# Melting point of an amorphous alloy: notes on the constant melting enthalpy

**The result.** An amorphous silicon-germanium alloy is treated as a single component: crystal, amorphous phase and liquid have the same fixed composition, and the pressure is fixed. All quantities are per atom. The amorphous phase exceeds the crystal by the enthalpy $H$ and the entropy $S$. The crystal melts at $T_m$ with enthalpy $L>0$. If $H$, $S$ and $L$ do not depend on temperature, the amorphous phase and the liquid have equal free energy at

$$T_0=T_m\,\frac{1-H/L}{1-T_mS/L}.$$

The premises $T_mS<H<L$ hold throughout. They make numerator and denominator positive and give $0<T_0<T_m$.

---

**Margin, at "constant $H$, $S$ and $L$".** These words contain two separate assumptions. At fixed pressure, a heat capacity difference $\Delta C_p$ between two phases changes both of their differences:

$$\frac{d\,\Delta H}{dT}=\Delta C_p,\qquad \frac{d\,\Delta S}{dT}=\frac{\Delta C_p}{T}.$$

Constant $H$ and $S$ therefore mean that amorphous phase and crystal have equal heat capacities. Constant $L$ means that liquid and crystal have equal heat capacities. The first assumption is kept here and the second is dropped.

**Margin, at "the liquid has free energy $L(1-T/T_m)$ above the crystal".** This is where the assumption enters. At $T_m$ the two free energies are equal, so the melting entropy there is $L/T_m$. Carrying both $L$ and $L/T_m$ unchanged down to $T$ gives

$$G_l-G_c=L-T\,\frac{L}{T_m}.$$

Setting this equal to $G_a-G_c=H-TS$ gives $T_0$.

Now let the liquid's heat capacity exceed the crystal's by a constant $C$ of either sign, and let $L$ denote the melting enthalpy at $T_m$. Integration from $T_m$ to $T$ gives

$$\Delta H=L+C(T-T_m),\qquad \Delta S=\frac{L}{T_m}+C\ln\frac{T}{T_m},$$

and hence

$$G_l-G_c=L\left(1-\frac{T}{T_m}\right)+C\left[T-T_m-T\ln\frac{T}{T_m}\right].$$

**Margin, at "equate the free energies".** Dimensionless variables keep the algebra short:

$$x=\frac{T}{T_m},\quad x_0=\frac{T_0}{T_m},\quad s=\frac{T_mS}{L},\quad c=\frac{CT_m}{L},\quad g(x)=x-1-x\ln x.$$

Since $(1-s)x_0=1-H/L$, the free energy difference between liquid and amorphous phase is

$$\frac{G_l-G_a}{L}=(1-s)(x_0-x)+c\,g(x).$$

At the corrected melting point $x_*=T_{al}/T_m$ this vanishes, so

$$x_*=x_0+\frac{c\,g(x_*)}{1-s}.$$

The unknown stands on both sides. For the root that tends to $x_0$ as $c\to0$, replacing $g(x_*)$ by $g(x_0)$ changes the right side at order $c^2$. The first correction is therefore

$$\boxed{\,T_{al}-T_0\simeq\frac{C}{L/T_m-S}\left[T_0-T_m-T_0\ln\frac{T_0}{T_m}\right]}$$

**Margin, at "which way does it move?"** The bracket is $T_m\,g(x_0)$, and

$$g(x)=\int_x^1\ln y\,dy<0\qquad(0<x<1).$$

A liquid with the larger heat capacity ($C>0$) thus lowers the melting point of the amorphous phase. A liquid with the smaller heat capacity raises it.

**Margin, at "why is the correction of second order in the depression?"** Put $u=1-x$. Expanding the logarithm gives

$$g=-\frac{u^2}{2}-\frac{u^3}{6}-\dots$$

The linear terms cancel: the enthalpy contributes $-u$ and the entropy contributes $+u$ at that order. With

$$T_m-T_0=\frac{H-T_mS}{L/T_m-S},$$

the leading form of the correction for a small depression is

$$T_{al}-T_0\approx-\frac{C\,(H-T_mS)^2}{2T_m\,(L/T_m-S)^3}.$$

**Margin, at "can one just put $L(T)$ into $L(1-T/T_m)$?"** No. That replacement takes the melting entropy at $T$ to be $L(T)/T_m$, whereas it is $L/T_m+C\ln(T/T_m)$. The replacement adds $C(T-T_m)(1-T/T_m)=-CT_mu^2$ to the free energy. The correct leading term is $-CT_mu^2/2$, so the shortcut doubles the leading correction.

---

**Margin, at "how large is it for the alloy?"** The model alloy has these assumed parameters: $T_m$ = 1500 K, $L$ = 450 meV, $H$ = 120 meV and $S$ = 0.2 $k_B$. Constant differences then give $T_0$ = 1167 K, a depression of 333 K.

The heat capacity difference is assumed to have magnitude 0.25 $k_B$, and both signs are evaluated. The last column comes from solving the full free energy balance for its root.

| $C/k_B$ | First correction (K) | Full shift $T_{al}-T_0$ (K) |
|---|---|---|
| −0.25 | 3.05 | 2.99 |
| 0.25 | −3.05 | −3.11 |

The magnitude of the first correction is 0.92 percent of the depression. These values belong to the model alloy, since they rest on its assumed parameters.

**Margin, at "where did the rest of the heat capacity effect go?"** Take the row with negative $C$. At first order, the change of melting enthalpy alone would shift the melting point by 25.4 K, and the change of melting entropy alone by −22.3 K. Their sum is the first correction in the table. Correcting the enthalpy and leaving the entropy at $L/T_m$ would therefore overstate the first correction by a factor of 8.3. The shortcut with $L(T)$ gives 5.63 K at first order.

**Margin, at "is there still one melting point below $T_m$?"** Write $F(x)=(1-s)(x_0-x)+c\,g(x)$, whose second derivative is $F''=-c/x$.

- For $c<0$, both terms of $F$ are nonnegative and the second is positive when $0<x\le x_0$, so no root lies there. At $x=1$, $F=-(1-s)(1-x_0)<0$. Since $F$ is convex, it has one root between $x_0$ and 1. The corrected melting point stays below $T_m$.
- For $0<c<1-H/L$, $F$ tends to $1-H/L-c>0$ as $x\to0$, and $F(x_0)<0$. Since $F$ is concave, it has one root below $x_0$. Between $x_0$ and 1 both terms are nonpositive and the second is negative, so no further root appears.

The model alloy satisfies these conditions for both signs of $C$.

**Margin, at "on which side does the first correction err?"** Since $g'(x)=-\ln x>0$ below $x=1$, $g$ increases with $x$. If $c>0$, then $x_*<x_0$ and $g(x_*)<g(x_0)$. If $c<0$, then $x_*>x_0$ and $g(x_*)>g(x_0)$. In both cases $c\,g(x_*)<c\,g(x_0)$, and therefore

$$T_{al}<T_0+\frac{C\,T_m\,g(x_0)}{L/T_m-S}.$$

The first-order temperature is an upper bound for either sign of $C$, under the conditions of the preceding note. It overstates a rise of the melting point and understates a fall.

The upper bound set by the first-order temperature is illustrated by plotting the shift $T_{al}-T_0$ against $C/k_B$ for the model alloy, with $T_m$ = 1500 K, $L$ = 450 meV, $H$ = 120 meV and $S$ = 0.2 $k_B$ held fixed. The first correction is a straight line that touches the full shift at $C=0$. On both sides the full shift lies below this line, and the gap widens as the magnitude of $C$ grows.

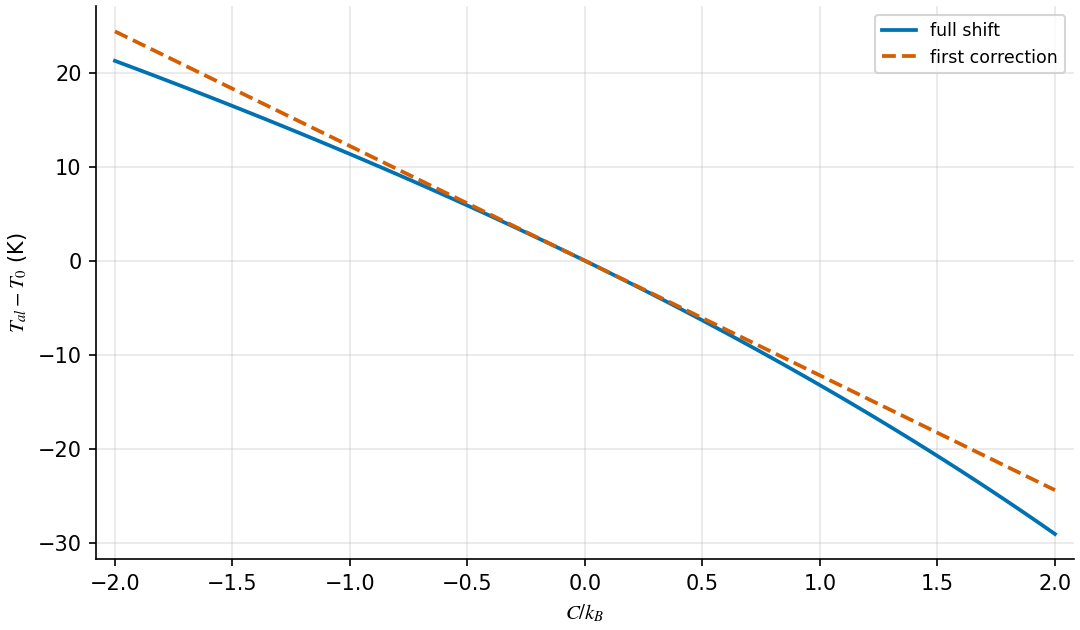

